Three-quantum resonance in a linearly polarised field

A spin 1/2 with Larmor frequency ω₀, driven by a transverse field 2B₁cos(ωt), turns over resonantly when an odd multiple of ω lies close to ω₀. Shirley's form of Floquet theory gives the position and the nutation frequency of each such resonance by replacing the periodic Hamiltonian with a time-independent matrix.

1. Premises and conventions

The spin is isolated and does not relax. The fields are classical and uniform. A static field of size B₀ lies along the z axis. The radio-frequency (rf) field lies along the x axis and has peak amplitude 2B₁.

The Zeeman energy is −γħB·S, where γ is the gyromagnetic ratio, S = σ/2, and σ stands for the Pauli matrices. We define ω₀ = |γ|B₀ and ω₁ = |γ|B₁, and we orient the z and x axes so that both terms of the Hamiltonian carry a plus sign. All frequencies are angular unless they are divided by 2π, and Hamiltonians are divided by ħ. The Schrödinger equation is then i dψ/dt = h(t)ψ, with

   h(t) = ω₀Sz + 2ω₁cos(ωt) Sx.   (1)

We abbreviate b = ω₁/2 and λ = b/ω, and we take λ ≪ 1. The symbol O(λⁿ) refers to the limit λ → 0 for a fixed number of quanta.

The states |α⟩ and |β⟩ have σz = +1 and −1, so |β⟩ is the lower level. With σ₊ = |α⟩⟨β| and σ₋ = |β⟩⟨α| we have σx = σ₊ + σ₋. Writing the cosine as two exponentials turns (1) into

   h(t) = (ω₀/2)σz + b[σ₊exp(−iωt) + σ₋exp(iωt)] + b[σ₊exp(iωt) + σ₋exp(−iωt)].   (2)

The second term equals ω₁[Sx cos(ωt) + Sy sin(ωt)]. It is a circular field of amplitude B₁ that turns in the sense of the free precession, and we call it co-rotating. The third term is the same with ω replaced by −ω, and we call it counter-rotating. Both are kept throughout.

2. From a periodic Hamiltonian to a constant matrix

The Hamiltonian has period 2π/ω, and its propagator over one period is unitary. By Floquet's theorem there are therefore two independent solutions, each of which is a phase factor exp(−iqt) times a periodic spinor. The real number q is the quasienergy. Expanding the periodic spinor in a Fourier series gives

   ψ(t) = exp(−iqt) Σₙ φ(n) exp(inωt),   (3)

where n runs over all integers and each φ(n) is a constant spinor.

Insert (3) into the Schrödinger equation. The operator i d/dt multiplies the n-th term by q − nω. The drive, bσx[exp(iωt) + exp(−iωt)], raises or lowers the Fourier index by one. Equating the coefficients of exp(inωt) gives

   [(ω₀/2)σz + nω] φ(n) + bσx [φ(n−1) + φ(n+1)] = q φ(n).   (4)

This is the eigenvalue problem of a constant Hermitian matrix, the Floquet matrix, in a basis |α,n⟩, |β,n⟩. Its diagonal elements are ω₀/2 + nω for |α,n⟩ and −ω₀/2 + nω for |β,n⟩. Its off-diagonal elements equal b and join |α,n⟩ to |β,n±1⟩.

3. Why the number of quanta is odd

Each off-diagonal element flips the spin and changes n by one. The basis therefore splits into two families with no element between them. One holds |β,n⟩ with even n and |α,n⟩ with odd n, and the other holds the rest. Raising every Fourier index by one while replacing q by q + ω leaves the function (3) unchanged and exchanges the families. The second family thus repeats the solutions of the first, and we work with the first.

Arrange its states as a chain of sites k. Site k is |β,−k⟩ for even k and |α,−k⟩ for odd k. We call k the number of quanta absorbed, counted from |β,0⟩. If a(k) is the amplitude on site k, equation (4) becomes

   E(k)a(k) + b[a(k−1) + a(k+1)] = q a(k),   (5)

with E(k) = −ω₀/2 − kω for even k and E(k) = ω₀/2 − kω for odd k. An eigenvector of the chain gives the wave function

   ψ(t) = exp(−iqt) [ Σ(even k) a(k)exp(−ikωt)|β⟩ + Σ(odd k) a(k)exp(−ikωt)|α⟩ ].   (6)

Moving an eigenvector along the chain by two sites, and lowering q by 2ω, reproduces the same ψ(t). We may therefore take site 0 as the representative of the lower level.

Every other even site is at least 2ω away from site 0 in energy. An odd site k is separated from it by E(k) − E(0) = ω₀ − kω. Suppose that all these separations are of order ω or larger. Non-degenerate perturbation theory then gives eigenvectors that sit on one site, with admixtures of O(λ). By (6) the two Floquet solutions are |β⟩ and |α⟩, apart from phase factors and terms of O(λ). A spin that starts in |β⟩ is then found in |α⟩ with a probability of O(λ²) at all times.

This case includes ω₀ equal to an even multiple of ω, because then |ω₀ − kω| ≥ ω for every odd k. A transition probability of order one at small λ thus requires site 0 to be nearly degenerate with an odd site N:

   ω₀ ≈ Nω,   N = 2p + 1.

For p = 0 the two sites are neighbours and are coupled directly by b. From here on we take p ≥ 1, for which they are coupled through the sites between them.

4. Reduction to two sites

Define the bare detuning δ = ω₀ − Nω, and restrict it to the neighbourhood of the resonance, δ = O(λ²ω). Add the constant Nω/2 to all energies and write ε = q + Nω/2. The chain matrix becomes D + V, where V holds the nearest-neighbour elements b and D is diagonal, with entries

   D(k) = −δ/2 − kω   for even k,
   D(k) = +δ/2 + (N − k)ω   for odd k.   (7)

The resonant pair has D(0) = −δ/2 and D(N) = +δ/2. Every other site has |D(k)| ≥ 2ω − |δ|/2. Equation (7) also shows the mirror property D(N − k) = −D(k).

The norm of V is at most 2b, so by Weyl's inequality V moves no eigenvalue by more than 2b. For small λ two eigenvalues therefore stay in the range |ε| ≤ |δ|/2 + 2b, apart from all the others. For these two, |ε − D(k)| ≥ ω on every site outside the pair.

Let Π project on sites 0 and N. Split the eigenvector as a = c + d, where c = Πa is the part on the pair and d is the rest. Let G be the diagonal matrix with entries 1/(ε − D(k)) outside the pair and zero on the pair. The rows of (D + V)a = εa that lie outside the pair read d = GV(c + d). Iterating this relation gives

   d = (GV + GVGV + …)c.   (8)

Measure a vector by the sum of the moduli of its components. In this measure V multiplies the size by at most 2b, and G multiplies it by at most 1/ω. Each factor GV thus contributes at most 2λ. The series converges for λ < 1/2, and d is O(λ) relative to c.

The two remaining rows read Dc + ΠVd = εc. There is no term ΠVc, because sites 0 and N are not neighbours. Substituting (8) gives a 2 × 2 problem:

   M(ε)c = εc,   M(ε) = Π(D + VGV + VGVGV + …)Π.   (9)

Each term containing V is a sum over paths. A path starts on site 0 or N, moves by nearest-neighbour steps, and ends when it next reaches one of these two sites. It carries a factor b for each step and a factor 1/(ε − D(k)) for each intermediate visit to a site k. A path of m steps is therefore of order λᵐω.

Consider first ε = 0. Call the sum of the paths from site 0 back to itself −s. The reflection k → N − k maps each of these paths onto a path from site N back to itself, and by the mirror property it reverses the sign of every denominator. A closed path has an even number of steps and hence an odd number of denominators. The closed paths at site N therefore sum to +s.

Call the sum of the paths from 0 to N u. A reversed path has the same weight, so the paths from N to 0 also sum to u. In the order (0, N),

   M(0) = [ −Δ/2 , u ; u , +Δ/2 ],   Δ = δ + 2s,   (10)

where the semicolon separates the rows. The square of this matrix is (W²/4) times the unit matrix, with W = √(Δ² + 4u²). Since its trace is zero, its eigenvalues are ±W/2. Section 7 shows that u ≠ 0, so W > 0.

Now restore ε in the denominators. Each changes by a relative amount O(ε/ω), and the path sums are O(λ²ω) or smaller. Hence M(ε) − M(0) = O(λ²ε). This is a fraction O(λ²) of the splitting W, so the two eigenvalues of the chain are

   ε± = ±(W/2)[1 + O(λ²)],

and their vectors c± agree with the normalised eigenvectors of M(0) to O(λ²).

5. Nutation

Insert the two eigenvectors into (6). The part d contributes O(λ) at all times, because the sum of the moduli of its components is O(λ). With q = ε − Nω/2 the two Floquet solutions are

   ψ±(t) = exp(iNωt/2) exp(−iε±t) [ c±(0)|β⟩ + c±(N)exp(−iNωt)|α⟩ + O(λ) ].   (11)

They are independent, so every solution is a combination of them. Apart from the explicit phase factors exp(±iNωt/2), the amplitudes of |β⟩ and |α⟩ in such a combination evolve under the matrix M(0). The relative error O(λ²) of ε± produces a phase error O(λ²Wt). We restrict the time to a fixed number of periods 2π/W, so that this error is O(λ²).

Because M(0)² is proportional to the unit matrix, the exponential series sums to

   exp[−iM(0)t] = cos(Wt/2) − (2i/W) M(0) sin(Wt/2).

For a spin that starts in |β⟩, the amplitude of |α⟩ is given by the off-diagonal element, −(2iu/W)sin(Wt/2). Define Ω = 2|u|. The probability of finding the spin in |α⟩ is then

   P(t) = [Ω²/(Ω² + Δ²)] sin²[√(Ω² + Δ²) t/2] + O(λ).   (12)

The centre of the resonance is Δ = 0. There ⟨Sz⟩ = P − 1/2 = −(1/2)cos(Ωt) + O(λ), so Ω is the nutation frequency and the spin is inverted after a time π/Ω. The prefactor in (12) falls to 1/2 at |Δ| = Ω, so Ω is also the half width of the resonance in Δ. The position of the line now follows from s, and its nutation frequency from u.

6. The position of the resonance

The shortest closed paths at site 0 are 0 → 1 → 0 and 0 → −1 → 0. At δ = 0, equation (7) gives D(1) = 2pω and D(−1) = 2(p + 1)ω. The two paths have weights −b²/D(1) and −b²/D(−1), and their sum is −s to this order:

   s = b²/(2pω) + b²/[2(p + 1)ω] + O(λ⁴ω)
     = (2p + 1)b²/[2p(p + 1)ω] + O(λ⁴ω).   (13)

The remainder has two sources. The next closed paths have four steps, and restoring δ = O(λ²ω) in the two denominators changes them by a relative amount O(λ²).

Since s is positive, the drive lowers the |β⟩ site by s and raises the |α⟩ site by s. The condition Δ = 0 reads Nω = ω₀ + 2s. With b = ω₁/2 it becomes

   (2p + 1)ω = ω₀ + (2p + 1)ω₁²/[4p(p + 1)ω] + O(λ⁴ω),   p ≥ 1.   (14)

We call the difference (2p + 1)ω − ω₀ at the centre the shift of the resonance. At fixed rf frequency, the resonance lies at a lower static field than the condition ω₀ = (2p + 1)ω would give.

7. The nutation frequency

There is one shortest path from 0 to N, namely 0 → 1 → … → N. It has 2p + 1 steps and 2p intermediate sites. At ε = 0 and δ = 0 each intermediate site contributes a denominator −D(k).

The even sites k = 2, 4, …, 2p give the denominators 2ω, 4ω, …, 2pω. Their product is (2ω)ᵖ p!.

The odd sites k = 1, 3, …, 2p − 1 give the denominators −2pω, −(2p − 2)ω, …, −2ω. Their product is (−2ω)ᵖ p!.

Dividing b^(2p+1) by both products gives

   u = (−1)ᵖ b^(2p+1) / [4ᵖ (p!)² ω^(2p)] × [1 + O(λ²)].   (15)

The relative correction is O(λ²) because any longer path has at least two more steps, and because restoring δ changes each denominator by a relative amount O(λ²). With Ω = 2|u| and b = ω₁/2,

   Ω = ω₁^(2p+1) / [16ᵖ (p!)² ω^(2p)] × [1 + O(λ²)].   (16)

For p ≥ 2 this is of higher order in λ than the remainder in (14). The detuning in (12) is therefore to be counted from the true centre, with s standing for the complete sum of closed paths, as it does in (10).

The path also shows the role of the linear polarisation. The co-rotating term of (2) joins |β,n⟩ to |α,n−1⟩, so it supplies the links from an even site k to k + 1. The counter-rotating term supplies the links from an odd site k to k + 1. The shortest path uses p + 1 links of the first kind and p of the second. If either circular component is removed, the chain falls into disconnected pairs of sites and u vanishes for every p ≥ 1.

8. Three quanta

Set p = 1, so that N = 3. The path is |β,0⟩ → |α,−1⟩ → |β,−2⟩ → |α,−3⟩. Its denominators are −2ω and +2ω, which gives u = −b³/(4ω²). To leading order, equations (14) and (16) become

   3ω = ω₀ + 3ω₁²/(8ω),   Ω = ω₁³/(16ω²).   (17)

If ω is swept at fixed ω₀, we may put ω = ω₀/3 in the small terms. To the same order, the centre is then ω = ω₀/3 + 3ω₁²/(8ω₀) and the nutation frequency is 9ω₁³/(16ω₀²).

To compare the remainder in the shift with the width of the line, we carry s one order further. Keeping δ in the two-step paths gives

   b²/(2ω + δ/2) + b²/(4ω + δ/2) = 3b²/(4ω) − 5b²δ/(32ω²) + O(λ⁶ω).

There are two closed paths of four steps. The path 0 → 1 → 2 → 1 → 0 has denominators −2ω, 2ω, −2ω and weight b⁴/(8ω³). The path 0 → −1 → −2 → −1 → 0 has denominators −4ω, −2ω, −4ω and weight −b⁴/(32ω³). Together they add 3b⁴/(32ω³) to −s, so

   s = 3b²/(4ω) − 5b²δ/(32ω²) − 3b⁴/(32ω³) + O(λ⁶ω).

At the centre δ = −2s, which is −3b²/(2ω) to lowest order. Inserting this value in the second term gives 2s = 3b²/(2ω) + 9b⁴/(32ω³) + O(λ⁶ω), and hence

   3ω = ω₀ + 3ω₁²/(8ω) + 9ω₁⁴/(512ω³) + O(λ⁶ω).   (18)

The leading shift is 6ω/ω₁ times the half width Ω, and the fourth-order term is 9ω₁/(32ω) times Ω. As λ → 0 the first ratio grows and the second tends to zero. For weak drive the line is therefore displaced by many half widths, and (17) locates its centre to within a fraction of one half width.

9. The same resonance for a spin F

Let a spin of any quantum number F have the Hamiltonian (1), with the operators Sx and Sz replaced by Fx and Fz. The Heisenberg equation dF/dt = i[h, F], together with [Fx, Fy] = iFz and its cyclic permutations, gives

   d⟨Fx⟩/dt = −ω₀⟨Fy⟩,
   d⟨Fy⟩/dt = ω₀⟨Fx⟩ − 2ω₁cos(ωt)⟨Fz⟩,
   d⟨Fz⟩/dt = 2ω₁cos(ωt)⟨Fy⟩.   (19)

These equations are linear, and their coefficients do not contain the quantum number F. A spin prepared in the sublevel m = −F starts from the vector (0, 0, −F), which is 2F times the initial vector of a spin 1/2 in |β⟩. The two vectors keep this ratio at all times, so

   ⟨Fz⟩ = F[2P(t) − 1].   (20)

The resonance condition and the nutation frequency thus hold for any F under the same premises: a Hamiltonian linear in the spin, no relaxation, λ ≪ 1 and δ = O(λ²ω).

10. Illustration: a model ¹³³Cs magnetometer under strong rf

We represent the sensing atoms by a single hyperfine level that obeys the premises of section 9. The assumed parameters are F = 4 and |γ|/2π = 3.5 Hz/nT, and the numbers below belong to this model. The spin is prepared in m = −F and then evolves under the two fields alone. The rf frequency is fixed at ω/2π = 10 kHz, with B₁ = 600 nT, and B₀ is varied across the three-quantum resonance.

These values give ω₁/2π = 2.10 kHz and λ = 0.105. By (17) the shift is 165.4 Hz and the nutation frequency is Ω/2π = 5.79 Hz, so the line is displaced by 28.6 half widths. The fourth-order term of (18) adds 0.342 Hz, which is less than a tenth of the half width.

For a comparison that does not use the path expansion, we diagonalise the chain (5) on the 20 sites from k = −8 to k = 11. The two middle eigenvalues form the resonant pair. We compute the square of their separation at the centre predicted by (17) and at the two values of ω₀ that lie Ω to either side. The vertex of the parabola through these three points gives the centre, and the separation at that vertex gives the nutation frequency.

   Shift (3ω − ω₀)/2π
      from (17): 165.375 Hz
      from (18): 165.717 Hz
      from the diagonalisation: 165.716 Hz

   Nutation frequency Ω/2π
      from (17): 5.788 Hz
      from the diagonalisation: 5.800 Hz

The two nutation frequencies differ by 0.21 percent. At the vertex, the upper eigenvector of the pair has weight 0.498 on site 0 and 0.498 on site 3, compared with 1/2 on each from (10) at Δ = 0.

The leading shift, the half width and the fourth-order term of (18), each divided by 2π, are plotted against B₁ on logarithmic axes at fixed ω/2π = 10 kHz and |γ|/2π = 3.5 Hz/nT; they grow as B₁², B₁³ and B₁⁴. The shift from the diagonalisation, less the leading shift, nearly coincides with the fourth-order term. Over the whole range shown, the line is displaced by more than ten half widths, while (17) locates its centre to within a small fraction of one.

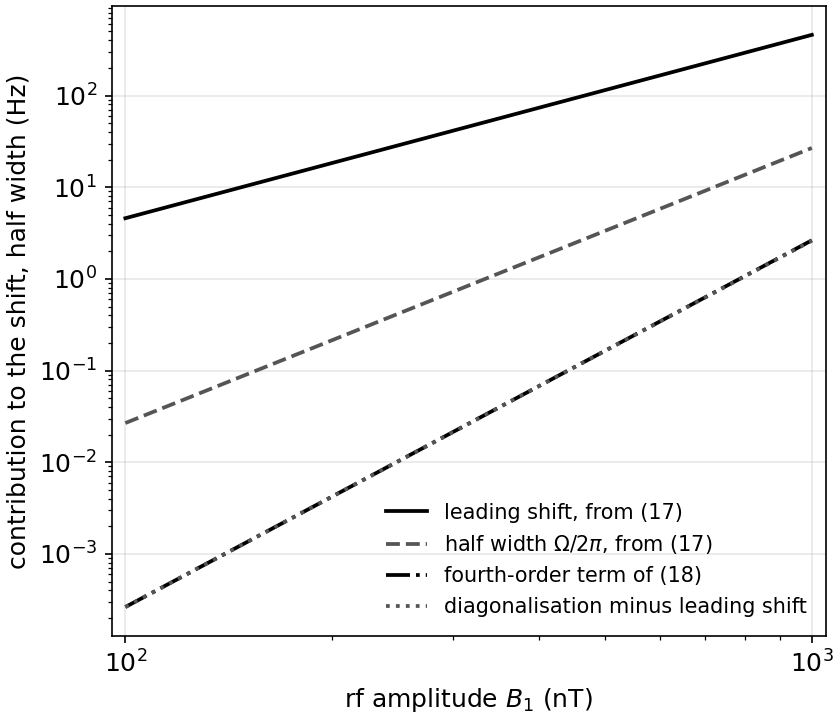

The unshifted condition ω₀ = 3ω corresponds to a static field of 8571.4 nT, whereas (18) puts the resonance at 8524.1 nT. A field reading that took the centre of this line to be 3ω/|γ| would therefore be too high by 47.3 nT. At the true centre, by (12) and (20), ⟨Fz⟩ swings from −4 to +4, up to terms of O(λ), in a time π/Ω = 86.4 ms.